# Chloride and sulfate on a two-site exchanger: the eluent-strength law in closed form

**Claim.** Trace ions of charge magnitude $x$ are displaced by eluent ions of charge magnitude $y$ from an exchanger of fixed capacity. Ideal exchange equilibrium then gives a retention factor

$$k\propto E^{-x/y},$$

where $E$ is the eluent-ion concentration in the mobile phase. I want the fewest sites that show this for chloride from a wafer rinse eluted with hydroxide. I also want a second analyte, sulfate, so that the slope has something to change to.

## The model

One site with charge $+1$ can be neutralised by one hydroxide or one chloride, which is enough for chloride. A sulfate ion needs two such charges, so a cell of two sites is the smallest that holds all three ions in neutral states.

My premises are:

- The solution is ideal, with free-ion concentrations $h$ (hydroxide), $c$ (chloride) and $s$ (sulfate).
- Every cell state is neutral. The two sites hold two monovalent ions or one sulfate.
- Monovalent ions occupy the two sites independently, and different cells do not interact.
- The mobile phase fixes $h$, $c$ and $s$, and exchange is at equilibrium.

Each bound ion contributes its concentration times a binding factor $b_i$. An electrostatic potential difference between resin and solution would multiply every state by the same factor, because every state carries the same ionic charge $-2$. It therefore drops out. I divide all weights by $b_{\rm OH}^2$ and define

$$K=\frac{b_{\rm Cl}}{b_{\rm OH}},\qquad J=\frac{b_{\rm SO_4}}{b_{\rm OH}^2}.$$

$K$ is a pure number and $J$ is a concentration. The five states are:

| Site 1, site 2 | Weight | Chlorides | Sulfates |
|---|---|---|---|
| OH, OH | $h^2$ | 0 | 0 |
| Cl, OH | $Kch$ | 1 | 0 |
| OH, Cl | $hKc$ | 1 | 0 |
| Cl, Cl | $K^2c^2$ | 2 | 0 |
| one sulfate across both | $Js$ | 0 | 1 |

Their sum is

$$\Xi=(h+Kc)^2+Js .$$

Weighting the ion counts gives the mean occupations per cell:

$$\langle n_{\rm Cl}\rangle=\frac{2Kc(h+Kc)}{\Xi},\qquad
\langle n_{\rm SO_4}\rangle=\frac{Js}{\Xi},\qquad
\langle n_{\rm OH}\rangle=\frac{2h(h+Kc)}{\Xi}.$$

As a check on the charge, $\langle n_{\rm OH}\rangle+\langle n_{\rm Cl}\rangle+2\langle n_{\rm SO_4}\rangle=2$ at every composition. The capacity is fixed by construction.

## From occupation to retention

The retention factor is the amount of analyte in the stationary phase divided by the amount in the mobile phase. Let $q$ be the exchange capacity, in moles of charge, per volume of mobile phase in the column. There are then $q/2$ moles of cells per mobile-phase volume, and

$$k_{\rm Cl}=\frac q2\,\frac{\langle n_{\rm Cl}\rangle}{c},\qquad
k_{\rm SO_4}=\frac q2\,\frac{\langle n_{\rm SO_4}\rangle}{s}.$$

In the trace limit $c,s\to0$ at fixed $h$,

$$\boxed{k_{\rm Cl}=\frac{qK}{h},\qquad k_{\rm SO_4}=\frac{qJ}{2h^2}}$$

The log-log slopes are $-1$ and $-2$. With $y=1$ for hydroxide, these are $-x/y$ for $x=1$ and $x=2$. The exponent counts the hydroxides that one analyte ion displaces: the reference state has weight $h^2$, the states with one chloride keep one factor of $h$, and the sulfate state keeps none.

## Numbers

I use a model column with assumed parameters $q$ = 20 mol/m³, $K$ = 4 and $J$ = 200 mol/m³. One mol/m³ equals one mmol/L. The retention factors below belong to this model.

| $h$ (mol/m³) | $k_{\rm Cl}$ | $k_{\rm SO_4}$ |
|---|---|---|
| 10 | 8 | 20 |
| 20 | 4 | 5 |
| 40 | 2 | 1.25 |

Each doubling of hydroxide halves the chloride value and quarters the sulfate value. The two lines on the log-log plot must therefore cross. Their ratio is

$$\frac{k_{\rm SO_4}}{k_{\rm Cl}}=\frac{J}{2Kh}=\frac{h^*}{h},\qquad h^*=\frac{J}{2K}.$$

Here $h^*$ = 25 mol/m³, where both retention factors equal 3.20. Below $h^*$ chloride leaves the column first, and above it sulfate does. The capacity $q$ cancels from $h^*$, so adding more identical cells does not move the crossing.

The sulfate line falls twice as steeply as the chloride line and crosses it at $h^*$, the marked concentration. Both show the trace-limit retention factor against hydroxide concentration on logarithmic axes, with $q$ = 20 mol/m³, $K$ = 4 and $J$ = 200 mol/m³ held fixed.

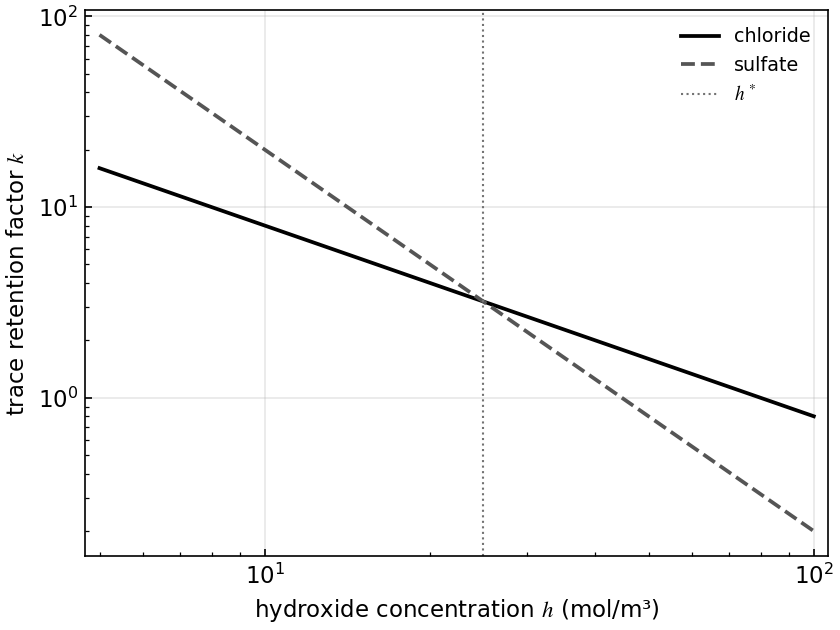

## Is the wafer chloride a trace?

The limit $c\to0$ needs a scale. With sulfate absent, the chloride-occupied fraction of sites is

$$\theta=\frac{Kc}{h+Kc},$$

and at finite loading

$$k_{\rm Cl}=\frac{qK}{h+Kc}=\frac{qK}{h}(1-\theta),\qquad
\left(\frac{\partial\ln k_{\rm Cl}}{\partial\ln h}\right)_c=-(1-\theta).$$

The slope is minus the hydroxide-occupied fraction. One number, $\theta$, measures both the relative loss of retention and the loss of slope.

Suppose one face of a 300 mm wafer carries 10¹² chloride ions per cm², and all of them dissolve into 10 cm³ of water. The extract then contains 1.17 × 10⁻⁴ mol/m³ of chloride. I take this as the mobile-phase concentration and set $h$ = 20 mol/m³. The result is $\theta$ = 2.35 × 10⁻⁵, so the slope differs from $-1$ by that amount.

For comparison, the slope loses 10 % of its magnitude when $\theta$ reaches 10 %. Solving the expression for $\theta$ gives

$$c=\frac{h}{K}\,\frac{\theta}{1-\theta},$$

which is 0.556 mol/m³ at the same hydroxide concentration. That is 4730 times the concentration in the extract.

Sulfate alone behaves in the same way. With $\theta_{\rm S}=Js/(h^2+Js)$, its slope at fixed $s$ is $-2(1-\theta_{\rm S})$.

## Which quantity to plot

In the trace limit $k$ does not depend on the analyte concentration. For a mobile phase of uniform velocity at local equilibrium, the analyte spends a fraction $1/(1+k)$ of its time moving. Its retention time is therefore $t_R=t_0(1+k)$, where $t_0$ is the transit time of an unretained species. At fixed $t_0$,

$$\frac{d\ln t_R}{d\ln E}=-\frac{x}{y}\,\frac{k}{1+k}.$$

For chloride at $h$ = 20 mol/m³ this slope is −0.800, although the slope of $k_{\rm Cl}$ is $-1$. I must subtract the dead time and plot $k=(t_R-t_0)/t_0$ before reading a charge ratio from the line.

## Comparison with the general statement

For general charges I write the exchange as

$$y\,A+x\,\bar E\rightleftharpoons y\,\bar A+x\,E .$$

Bars mark bound ions, counted per volume of mobile phase, and symbols without bars are mobile-phase concentrations. If the bound ions form an ideal mixture throughout the exchanger, mass action and charge balance read

$$K_{AE}=\frac{\bar A^{\,y}E^{x}}{A^{y}\bar E^{\,x}},\qquad x\bar A+y\bar E=q .$$

For a trace analyte $\bar E\to q/y$. Taking the $y$-th root gives

$$k=\frac{\bar A}{A}=K_{AE}^{1/y}\left(\frac qy\right)^{x/y}E^{-x/y}.$$

This is the claimed law, with its prefactor.

**Chloride.** Setting $x=y=1$ gives $k=K_{AE}\,q/h$. This is the cell result with $K_{AE}=K$.

**Sulfate.** Setting $x=2$, $y=1$ gives $k=K_{AE}\,q^2/h^2$. This matches the cell when

$$K_{AE}=\frac{J}{2q},$$

which is 5 for my parameters. The eluent exponent agrees, but the capacity dependence does not. Adding cells at fixed $J$ raises $k_{\rm SO_4}$ in proportion to $q$, whereas the mixture at fixed $K_{AE}$ gives $q^2$. The cell ties sulfate to a given pair of sites, while the mixture lets it draw on the whole pool. The matching thus holds at one chosen capacity.

The loading corrections differ too. With $r=Js/h^2$ and the matched constant, the sulfate-occupied fraction obeys

$$\frac{\theta_{\rm S}}{1-\theta_{\rm S}}=r\ \text{(cell)},\qquad
\frac{\theta_{\rm S}}{(1-\theta_{\rm S})^2}=r\ \text{(mixture)}.$$

Expanding in $r$ gives $\theta_{\rm S}=r-r^2+\dots$ for the cell and $\theta_{\rm S}=r-2r^2+\dots$ for the mixture. The first-order term, which sets trace retention, is the same.

## Where two sites are too few

I now replace hydroxide by a divalent eluent ion of concentration $E$ and keep chloride as the analyte. The general law predicts a slope of $-1/2$. An isolated pair has two neutral states: one eluent ion or two chlorides. With a binding constant $G$, which has the dimension of concentration,

$$\Xi=GE+c^2,\qquad \frac{\langle n_{\rm Cl}\rangle}{c}=\frac{2c}{GE+c^2}\longrightarrow0\quad(c\to0).$$

The trace retention factor vanishes, so its logarithm has no slope to plot. Chlorides enter this cell two at a time, so their number starts as $c^2$.

The mixture has the same reaction stoichiometry but a different count of bound chloride. For $x=1$, $y=2$ its mass-action law contains $\bar A^2$, because the two chlorides that replace one eluent ion mix independently through the exchanger. The square root then restores $\bar A\propto A$ and produces $E^{-1/2}$. In the isolated pair the two chlorides stay together and form one state, whose population enters to the first power.

The two-site cell therefore reproduces the eluent exponent for chloride and sulfate against hydroxide. The fractional exponent follows once bound ions share the capacity of the whole exchanger as an ideal mixture. Under that premise, with ideal equilibrium, fixed capacity and trace loading, the slope of $\ln k$ against $\ln E$ is $-x/y$.